# Threshold voltage of a gate-recessed AlGaN/GaN transistor

**Problem.** A Schottky gate sits on an AlGaN barrier that a recess etch has thinned from 25 nm to $d$ = 5 nm. The device is a model with these assumed parameters:

- Schottky barrier height $\phi_B$ = 1.4 V
- conduction-band offset $\Delta E_c$ = 0.3 eV
- net interface polarisation charge $\sigma/q$ = 10¹³ cm⁻²
- uniform barrier donor density $N$ = 10¹⁸ cm⁻³
- barrier permittivity $\varepsilon$ = 10 $\varepsilon_0$
- GaN electron mass $m^*$ = 0.2 $m_e$

For GaN take the compiled static permittivity along the c axis, $\varepsilon_G$ = 10.4 $\varepsilon_0$ (Ioffe Institute, 300 K). Find (a) the threshold voltage with and without the recess, (b) its sensitivity to thickness and the thickness at which it vanishes, and (c) the gate voltage that gives a channel density $n_s$ = 10¹² cm⁻².

## Solution

**Signs first.** The coordinate $z$ runs along the polar axis from the gate ($z=0$) through the interface ($z=d$) into the GaN. With $q>0$ the elementary charge and $F$ the field along $z$, the conduction-band edge obeys $dE_c/dz=qF$ within each layer. Energies are measured from the Fermi level of the grounded channel, so the gate Fermi level lies at $-qV_G$.

**Premises.** The problem is one-dimensional, with no drain voltage, gate current or traps. The barrier donors are fully ionised and the barrier holds no free electrons. There is no buffer charge, and the field vanishes deep in the GaN. The etch changes $d$ and leaves the other parameters fixed.

**What "net" means.** Each layer has a uniform built-in polarisation, spontaneous plus piezoelectric, with $z$ component $P$. The jump at the interface leaves the bound charge $\sigma=P_{\mathrm{AlGaN}}-P_{\mathrm{GaN}}$. The permittivities describe the remaining, field-induced polarisation.

**Start where the field is known.** Gauss's law between the interface and the field-free depth gives $\varepsilon_G F(d^+)=qn_s$. Crossing the interface, $\varepsilon_G F(d^+)-\varepsilon F(d^-)=\sigma$. In the barrier $dF/dz=qN/\varepsilon$, so

$$F(z)=\frac{qn_s-\sigma-qN(d-z)}{\varepsilon}.\tag{1}$$

**Follow the band edge.** It starts at $E_c(0)=q\phi_B-qV_G$, changes by $q\int_0^d F\,dz$ across the barrier and drops by $\Delta E_c$ on entering the GaN. Let $\xi=-E_c(d^+)$ be the height of the Fermi level above the GaN edge at the interface. Then

$$-\xi=q\phi_B-qV_G+\frac{q}{\varepsilon}\left[(qn_s-\sigma)d-\frac{qNd^2}{2}\right]-\Delta E_c,$$

or

$$V_G=\phi_B-\frac{\Delta E_c}{q}-\frac{\sigma d}{\varepsilon}-\frac{qNd^2}{2\varepsilon}+\frac{qn_sd}{\varepsilon}+\frac{\xi}{q}.\tag{2}$$

**Threshold takes two conditions.** We define it by an empty channel, $n_s=0$, with the Fermi level at the GaN band edge, $\xi=0$. Equation (2) becomes

$$\boxed{V_T=\phi_B-\frac{\Delta E_c}{q}-\frac{\sigma d}{\varepsilon}-\frac{qNd^2}{2\varepsilon}}\tag{3}$$

The GaN permittivity is absent because the GaN is field-free in this state.

**Why the donors get a half.** At threshold, a sheet of charge $s$ per area at depth $z$ is balanced by $-s$ on the gate and shifts $V_T$ by $-sz/\varepsilon$. The interface charge acts at depth $d$, and the donor charge $qNd$ at its mean depth $d/2$. The polarisation charge on the top face has $z=0$ and so contributes nothing at fixed $\phi_B$.

**(a) The recess changes the sign.** The thickness-independent part is $V_0=\phi_B-\Delta E_c/q$ = 1.10 V. The charge terms are

$\sigma d/\varepsilon$ = (0.01602 C/m²)(5.00 × 10⁻⁹ m)/(8.854 × 10⁻¹¹ C V⁻¹ m⁻¹) = 0.9048 V,

$qNd^2/2\varepsilon$ = (1.602 × 10⁵ C/m³)(5.00 × 10⁻⁹ m)²/(2 × 8.854 × 10⁻¹¹ C V⁻¹ m⁻¹) = 0.0226 V.

The recessed model device therefore has $V_T$ = **0.173 V** and is normally off, meaning $V_T>0$. At 25 nm the two terms are 4.524 V and 0.565 V, giving $V_T$ = **-3.99 V**: normally on.

**(b) The slope is a field.** Differentiating (3) and comparing with (1) at $n_s=0$,

$$\frac{\partial V_T}{\partial d}=-\frac{\sigma+qNd}{\varepsilon}=F(0).$$

At 5 nm this is **−0.190 V/nm**. Setting (3) to zero gives a quadratic whose positive root, for $V_0>0$, is

$$d_0=\frac{\sqrt{\sigma^2+2qN\varepsilon V_0}-\sigma}{qN}.$$

Here $d_0$ = **5.90 nm**. An etch that stops more than 0.90 nm short leaves the model device normally on.

The threshold falls almost linearly with barrier thickness and is positive only to the left of $d_0$, as the plot of (3) at fixed $V_0$ = 1.10 V, $\sigma/q$ = 10¹³ cm⁻² and $N$ = 10¹⁸ cm⁻³ shows. The straight line omits the donor term, so its slope comes from the polarisation charge alone. The donors bend $V_T$ below this line by only 0.023 V at 5 nm, but by 0.565 V at 25 nm, because their term grows as $d^2$.

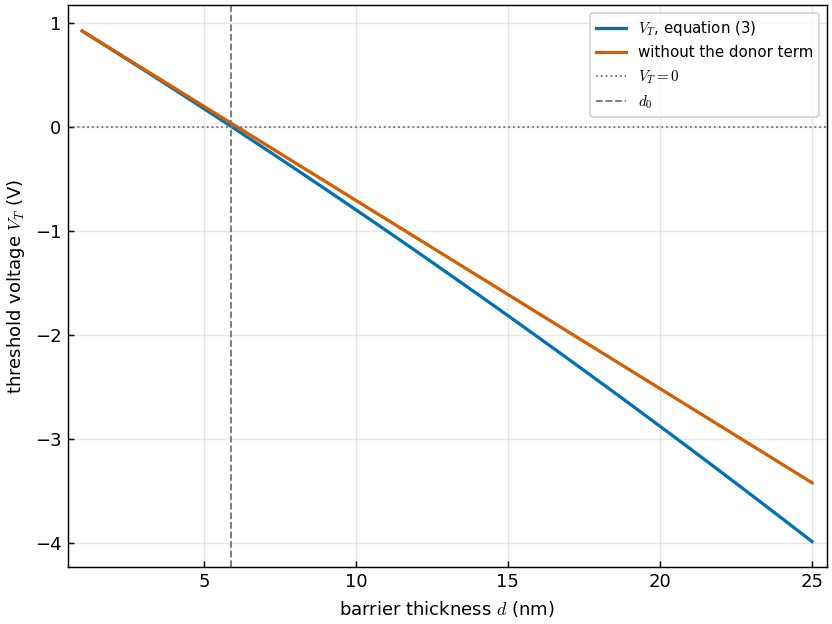

**(c) Filling the channel also raises the Fermi level.** By (2) and (3),

$$V_G=V_T+\frac{qn_sd}{\varepsilon}+\frac{\xi}{q}.$$

To find $\xi$, model the channel as a triangular well with an infinite wall at the interface and uniform field $F_s=qn_s/\varepsilon_G$, filled with zero-temperature statistics. The wavefunctions are Airy functions vanishing at the wall, so the levels above the GaN edge are

$$E_j=a_j\left(\frac{\hbar^2q^2F_s^2}{2m^*}\right)^{1/3},\qquad \mathrm{Ai}(-a_j)=0,$$

with $a_1$ = 2.338 and $a_2$ = 4.088. The density of states per subband, spin included, is $m^*/\pi\hbar^2$. With one subband occupied,

$$\xi=E_1+\frac{\pi\hbar^2n_s}{m^*}.$$

Both terms vanish as $n_s\to0$, so in this model the two threshold conditions are met together.

At the required density, $F_s$ = 0.0174 V/nm and $E_1$ = 90.3 meV. The filling term is 12.0 meV, below the spacing $E_2-E_1$ = 67.6 meV, which confirms that one subband is occupied. Hence

$V_G$ = 0.173 V + 0.090 V + 0.102 V = **0.365 V**.

With this thin barrier and at this density, the rise of the Fermi level takes more of the overdrive $V_G-V_T$ than the capacitor term $qn_sd/\varepsilon$ does.